\section{Templeton scattering at the screw-axis forbidden reflections of rutile}

\subsection{Premises and conventions}

The crystal is rutile TiO$_2$ with space group $P4_2/mnm$. Cartesian unit vectors $\mathbf x,\mathbf y,\mathbf z$ point along $[100]$, $[010]$ and $[001]$, and the lattice constants are $a$ and $c$. Titanium occupies
\begin{equation}
\mathbf r_1=(0,0,0),\qquad \mathbf r_2=\left(\tfrac a2,\tfrac a2,\tfrac c2\right).
\label{eq:sites}
\end{equation}
The derivation uses these premises.
\begin{enumerate}
\item Scattering is elastic and kinematic: each photon scatters once, and the amplitudes of all unit cells add with their geometrical phases. The atoms rest at their sites.
\item The resonant response is of electric-dipole type in both absorption and emission. It is then a second-rank tensor $f$ that does not depend on the directions of the wave vectors.
\item The charge density and the resonant response have the full symmetry of the space group.
\item Near the Ti K resonance the anisotropic part of the response belongs to titanium. The response of oxygen is a scalar.
\end{enumerate}

Fields vary as $e^{i(\mathbf k\cdot\mathbf r-\omega t)}$. A photon with wave vector $\mathbf k$ and polarisation $\mathbf e$ is scattered to $\mathbf k'$ and $\mathbf e'$, and $\mathbf Q=\mathbf k'-\mathbf k$. The amplitude per unit cell is
\begin{equation}
-r_e\,\mathbf e'^{*}\cdot F(\mathbf Q)\cdot\mathbf e,
\qquad
F(\mathbf Q)=\sum_j e^{-i\mathbf Q\cdot\mathbf r_j}f_j ,
\label{eq:F}
\end{equation}
where $r_e$ is the classical electron radius and $f_j$ is dimensionless. Intensities $I$ below are squared moduli of this amplitude in units of $r_e^2$. The arrow in $I_{\sigma\to\pi}$ runs from the incident to the scattered polarisation.

\subsection{How a space-group operation acts on the structure tensor}

Let $\{R|\mathbf t\}$ be an operation of the space group, which takes $\mathbf r$ to $R\mathbf r+\mathbf t$. It carries atom $j$ to an equivalent atom $j'$. The amplitude of an atom is a number that does not change when the atom and both polarisation vectors are turned together, so
\begin{equation}
f_{j'}=R f_j R^{T}.
\label{eq:turn}
\end{equation}
The operation permutes the atoms of the cell up to lattice translations, which do not alter the phases when $\mathbf Q$ is a reciprocal lattice vector. The sum may therefore run over the images $j'$:
\begin{equation}
F(R\mathbf Q)=\sum_j e^{-iR\mathbf Q\cdot(R\mathbf r_j+\mathbf t)}R f_jR^{T}
=e^{-iR\mathbf Q\cdot\mathbf t}\,R\,F(\mathbf Q)\,R^{T},
\end{equation}
because $R\mathbf Q\cdot R\mathbf r_j=\mathbf Q\cdot\mathbf r_j$. When the operation leaves the scattering vector unchanged, $R\mathbf Q=\mathbf Q$, this becomes a condition on a single tensor:
\begin{equation}
F=e^{-i\mathbf Q\cdot\mathbf t}\,R\,F\,R^{T}.
\label{eq:rule}
\end{equation}

For a scalar scatterer the two factors $R$ and $R^T$ drop out, and the condition reads $F=e^{-i\mathbf Q\cdot\mathbf t}F$. The scalar structure factor vanishes whenever $e^{-i\mathbf Q\cdot\mathbf t}\neq1$. Apply this to the fourfold screw operation of rutile,
\begin{equation}
(x,y,z)\rightarrow\left(\tfrac a2-y,\;\tfrac a2+x,\;\tfrac c2+z\right),
\label{eq:screw}
\end{equation}
and to the reflections $(0\,0\,l)$, for which $\mathbf Q=(2\pi l/c)\,\mathbf z$. Here $\mathbf Q\cdot\mathbf t=\pi l$, so the phase factor is $(-1)^l$ and scalar scattering vanishes for odd $l$.

The same argument holds for Thomson scattering by the complete charge density $\rho$. Its amplitude is proportional to $\mathbf e'^*\cdot\mathbf e\int\rho\,e^{-i\mathbf Q\cdot\mathbf r}\,d^3r$ over one cell. Since $\rho(R\mathbf r+\mathbf t)=\rho(\mathbf r)$, the integral equals $(-1)^l$ times itself. Bonding charge and oxygen are included in this cancellation. What remains at odd $l$ is the anisotropic resonant part.

\subsection{The form allowed by symmetry}

The rotation part of Eq.~\eqref{eq:screw} is
\begin{equation}
R=\begin{pmatrix}0&-1&0\\1&0&0\\0&0&1\end{pmatrix}.
\end{equation}
Multiplying out gives
\begin{equation}
RFR^T=\begin{pmatrix}
F_{yy}&-F_{yx}&-F_{yz}\\
-F_{xy}&F_{xx}&F_{xz}\\
-F_{zy}&F_{zx}&F_{zz}
\end{pmatrix}.
\label{eq:RFR}
\end{equation}
For odd $l$, Eq.~\eqref{eq:rule} demands $F=-RFR^T$. Comparing entries one by one:
\begin{itemize}
\item $F_{zz}=-F_{zz}$, so $F_{zz}=0$.
\item $F_{xz}=F_{yz}$ and $F_{yz}=-F_{xz}$, so both vanish. In the same way $F_{zx}=F_{zy}=0$.
\item $F_{xx}=-F_{yy}$ and $F_{xy}=F_{yx}$.
\end{itemize}
Two independent components are left. The space group also contains the mirror operation $(x,y,z)\rightarrow(y,x,z)$, which has no translation and keeps $\mathbf Q\parallel\mathbf z$. Its condition is $F_{xx}=F_{yy}$. Together with $F_{xx}=-F_{yy}$ this removes the diagonal, and
\begin{equation}
F(0\,0\,l)=G\,(\mathbf x\mathbf y+\mathbf y\mathbf x),\qquad l\ \text{odd},
\label{eq:form}
\end{equation}
with one complex number $G$. This form follows from premises 1 to 3, whichever atoms contribute. Premise 4 now fixes $G$.

\subsection{The titanium tensors and the value of $G$}

Two mirror planes pass through the titanium atom at the origin. Their operations are $(x,y,z)\rightarrow(y,x,z)$ and $(x,y,z)\rightarrow(-y,-x,z)$. Define
\begin{equation}
\mathbf X=\frac{\mathbf x+\mathbf y}{\sqrt2},\qquad
\mathbf Y=\frac{-\mathbf x+\mathbf y}{\sqrt2}.
\end{equation}
The first mirror reverses $\mathbf Y$ and the second reverses $\mathbf X$; each leaves the other two axes alone. Both leave the atom in place, so by Eq.~\eqref{eq:turn} they leave $f_1$ unchanged. A component with exactly one index $X$ changes sign under the second mirror and must be zero. A component with exactly one index $Y$ changes sign under the first and must be zero. Every off-diagonal component is of one of these kinds, hence
\begin{equation}
f_1=f_X\,\mathbf X\mathbf X+f_Y\,\mathbf Y\mathbf Y+f_Z\,\mathbf z\mathbf z .
\end{equation}
Inserting the definitions of $\mathbf X$ and $\mathbf Y$ gives, in the crystal axes,
\begin{equation}
f_1=\begin{pmatrix}f_{xx}&f_{xy}&0\\f_{xy}&f_{xx}&0\\0&0&f_{zz}\end{pmatrix},
\quad
f_{xx}=\frac{f_X+f_Y}{2},\quad
f_{xy}=\frac{f_X-f_Y}{2},\quad f_{zz}=f_Z .
\label{eq:f1}
\end{equation}
The off-diagonal element is half the difference between the responses along the two diagonals of the basal plane.

The screw operation of Eq.~\eqref{eq:screw} carries $\mathbf r_1$ to $\mathbf r_2$. The second tensor is $f_2=Rf_1R^T$, and Eq.~\eqref{eq:RFR} applied to $f_1$ yields
\begin{equation}
f_2=\begin{pmatrix}f_{xx}&-f_{xy}&0\\-f_{xy}&f_{xx}&0\\0&0&f_{zz}\end{pmatrix}.
\end{equation}
The two sites have equal diagonal elements and opposite $f_{xy}$. At $(0\,0\,l)$ their relative phase is $e^{-i\mathbf Q\cdot\mathbf r_2}=(-1)^l$. For odd $l$ the titanium sum is the difference
\begin{equation}
F(0\,0\,l)=f_1-f_2=2f_{xy}\,(\mathbf x\mathbf y+\mathbf y\mathbf x).
\label{eq:result}
\end{equation}
The scalar response of oxygen drops out by the scalar extinction, so
\begin{equation}
G=2f_{xy}=f_X-f_Y .
\label{eq:G}
\end{equation}
For even $l$ the titanium tensors add to $2\,\mathrm{diag}(f_{xx},f_{xx},f_{zz})$, from which $f_{xy}$ is absent. Within these premises the forbidden reflections isolate $f_{xy}$.

\subsection{Which extinctions survive for tensor scatterers}

A centring translation has $R=1$. Equation~\eqref{eq:rule} then reads $(1-e^{-i\mathbf Q\cdot\mathbf t})F=0$. The tensor character has no influence, and the same holds for a tensor of any rank, because a pure translation turns none of its indices. Centring extinctions therefore survive. The vector $\mathbf r_2-\mathbf r_1$ in rutile is no centring translation when $f_{xy}\neq0$, since it joins atoms with different tensors.

A screw extinction can be lifted, as Eq.~\eqref{eq:result} shows, but this depends on the rotation. Take a $6_3$ axis along $\mathbf z$, with rotation $S$ by $\pi/3$ and translation $c/2$. At $(0\,0\,l)$ with odd $l$ the condition is $F=-SFS^T$.
\begin{itemize}
\item Three applications give $F=-CFC^T$ with $C=S^3=\mathrm{diag}(-1,-1,1)$. The components $xx$, $xy$, $yx$, $yy$ and $zz$ are unchanged by $C$, so they equal their own negatives and vanish.
\item Two applications give $F=S^2F(S^2)^T$. The pair $(F_{xz},F_{yz})$ transforms as a vector in the basal plane and must equal itself after a turn by $2\pi/3$, so it vanishes. The same holds for $(F_{zx},F_{zy})$.
\end{itemize}
All nine components are zero. For dipole tensors the $6_3$ extinction survives, while the $4_2$ extinction of rutile does not.

\subsection{Polarisation vectors}

Let $\theta$ be the Bragg angle and let $\psi$ be the angle of the $\sigma$ polarisation from $[100]$, counted positive towards $[010]$. The $\sigma$ vector is perpendicular to the scattering plane and is shared by both beams. With
\begin{equation}
\mathbf e_\sigma=\cos\psi\,\mathbf x+\sin\psi\,\mathbf y,\qquad
\mathbf u=-\sin\psi\,\mathbf x+\cos\psi\,\mathbf y,
\end{equation}
the vectors $\mathbf e_\sigma,\mathbf u,\mathbf z$ form a right-handed set. The beam directions are
\begin{equation}
\hat{\mathbf k}=\cos\theta\,\mathbf u-\sin\theta\,\mathbf z,\qquad
\hat{\mathbf k}'=\cos\theta\,\mathbf u+\sin\theta\,\mathbf z ,
\end{equation}
whose difference lies along $+\mathbf z$, as required. The $\pi$ vectors are defined by $\mathbf e_\pi=\mathbf e_\sigma\times\hat{\mathbf k}$ and $\mathbf e_\pi'=\mathbf e_\sigma\times\hat{\mathbf k}'$. Using $\mathbf e_\sigma\times\mathbf u=\mathbf z$ and $\mathbf e_\sigma\times\mathbf z=-\mathbf u$,
\begin{equation}
\mathbf e_\pi=\sin\theta\,\mathbf u+\cos\theta\,\mathbf z,\qquad
\mathbf e_\pi'=-\sin\theta\,\mathbf u+\cos\theta\,\mathbf z .
\label{eq:pi}
\end{equation}

\subsection{Amplitudes and intensities}

Write $T=\mathbf x\mathbf y+\mathbf y\mathbf x$. For two vectors $\mathbf v,\mathbf w$ it gives $\mathbf v\cdot T\cdot\mathbf w=v_xw_y+v_yw_x$, so
\begin{align}
\mathbf e_\sigma\cdot T\cdot\mathbf e_\sigma&=2\sin\psi\cos\psi=\sin2\psi,\\
\mathbf u\cdot T\cdot\mathbf e_\sigma&=\cos^2\psi-\sin^2\psi=\cos2\psi,\\
\mathbf u\cdot T\cdot\mathbf u&=-2\sin\psi\cos\psi=-\sin2\psi .
\end{align}
Any product with $\mathbf z$ is zero. Inserting Eq.~\eqref{eq:pi}, the four amplitudes $A=\mathbf e'\cdot F\cdot\mathbf e$ are
\begin{align}
A_{\sigma\to\sigma}&=2f_{xy}\sin2\psi, &
A_{\sigma\to\pi}&=-2f_{xy}\sin\theta\cos2\psi,\\
A_{\pi\to\sigma}&=2f_{xy}\sin\theta\cos2\psi, &
A_{\pi\to\pi}&=2f_{xy}\sin^2\theta\sin2\psi .
\end{align}
For $\sigma$ incidence the intensities follow as
\begin{equation}
\boxed{\;
I_{\sigma\to\sigma}=4|f_{xy}|^2\sin^22\psi,\qquad
I_{\sigma\to\pi}=4|f_{xy}|^2\sin^2\theta\cos^22\psi .\;}
\label{eq:I}
\end{equation}

Several consequences can be read off.

\emph{Azimuthal period.} Turning the crystal by $\pi/2$ about $\mathbf Q$ reverses the sign of both $\sin2\psi$ and $\cos2\psi$. All four amplitudes change sign and all intensities repeat. This sign is the factor $-1$ in $RFR^T=-F$.

\emph{Total intensity.} Without analysis of the scattered polarisation, replacing $\cos^22\psi$ by $1-\sin^22\psi$ gives
\begin{equation}
I_\sigma=I_{\sigma\to\sigma}+I_{\sigma\to\pi}
=4|f_{xy}|^2\left(\sin^2\theta+\cos^2\theta\,\sin^22\psi\right).
\label{eq:tot}
\end{equation}
For $0<\theta<\pi/2$ and $f_{xy}\neq0$ it vanishes at no azimuth. It varies between $4|f_{xy}|^2\sin^2\theta$ at $\psi=0$ and $4|f_{xy}|^2$ at $\psi=\pi/4$.

\emph{Equal channels.} The two intensities of Eq.~\eqref{eq:I} coincide when $\tan^22\psi=\sin^2\theta$. The solution between $0$ and $\pi/4$ is
\begin{equation}
\psi_{=}=\tfrac12\arctan(\sin\theta).
\label{eq:equal}
\end{equation}

\emph{Linear polarisation stays linear.} For $\sigma$ incidence the scattered field is proportional to $\sin2\psi\,\mathbf e_\sigma-\sin\theta\cos2\psi\,\mathbf e_\pi'$. The coefficients are real, and the complex phase of $f_{xy}$ is common to both.

\emph{No dependence on helicity.} For $\mathbf e=(\mathbf e_\sigma\pm i\mathbf e_\pi)/\sqrt2$, each scattered component is $f_{xy}$ times a real number plus or minus $i$ times another real number. Its squared modulus contains no cross term, and both helicities give
\begin{equation}
I_\pm=2|f_{xy}|^2\left[(1+\sin^4\theta)\sin^22\psi+2\sin^2\theta\cos^22\psi\right].
\label{eq:circ}
\end{equation}

\subsection{Numerical illustration}

The compiled lattice constant of rutile is $c=2.95889$~\AA\ at 295~K (Burdett 1987). The photon energy at the resonance is assumed to be $E=4970$~eV. With the wavelength $\lambda=hc_0/E$, where $h$ is the Planck constant and $c_0$ the speed of light, Bragg's law for $(0\,0\,l)$ reads
\begin{equation}
\sin\theta=\frac{l\lambda}{2c}.
\end{equation}
The wavelength is 2.49~\AA. For $l=1$ this gives $\sin\theta=0.422$ and $\theta=24.9^\circ$. For $l=3$ the right-hand side is 1.26, which exceeds one. Among the positive odd orders, $(0\,0\,1)$ is therefore the one that can be reached at this energy.

For the strength of the anisotropy a model value is assumed, $f_X-f_Y=0.4+0.6\,i$. The intensities below are thus those of the model. Equation~\eqref{eq:G} gives $|f_{xy}|=0.361$ and $4|f_{xy}|^2=0.520$. At an azimuth $\psi=30^\circ$, Eq.~\eqref{eq:I} yields
\begin{equation}
I_{\sigma\to\sigma}=0.390,\qquad
I_{\sigma\to\pi}=0.0231,\qquad
I_\sigma=0.413,
\end{equation}
in units of $r_e^2$ per unit cell. The ratio of the largest $\sigma\to\pi$ intensity, at $\psi=0$, to the largest $\sigma\to\sigma$ intensity, at $\psi=\pi/4$, is $\sin^2\theta=0.178$. It depends on the lattice constant and the assumed photon energy, but not on the assumed anisotropy. By Eq.~\eqref{eq:equal} the two channels are equally strong at $\psi_{=}=11.4^\circ$.

The total intensity $I_\sigma$ never falls to zero, because the $\sigma\to\pi$ channel is at its maximum wherever the $\sigma\to\sigma$ channel vanishes. The curves show both channels of Eq.~\eqref{eq:I} and their sum against the azimuth for $(0\,0\,1)$, with the photon energy fixed at 4970 eV and the model anisotropy at $f_X-f_Y=0.4+0.6\,i$. The vertical line marks the first crossing of the two channels, at $\psi_{=}$.

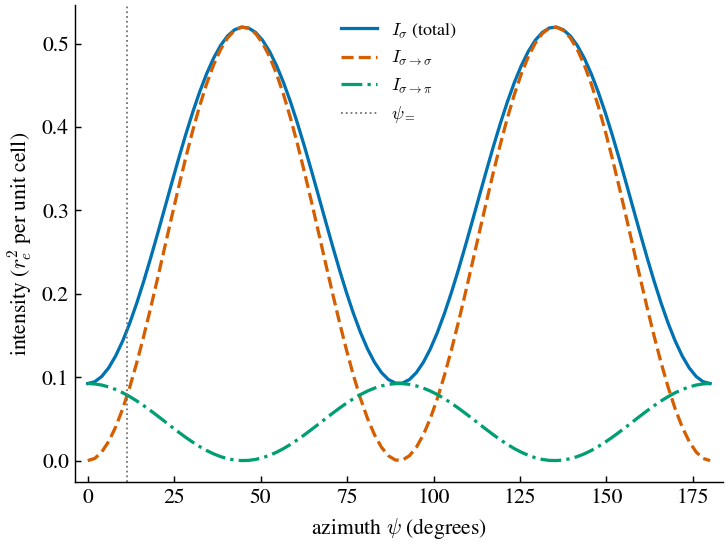

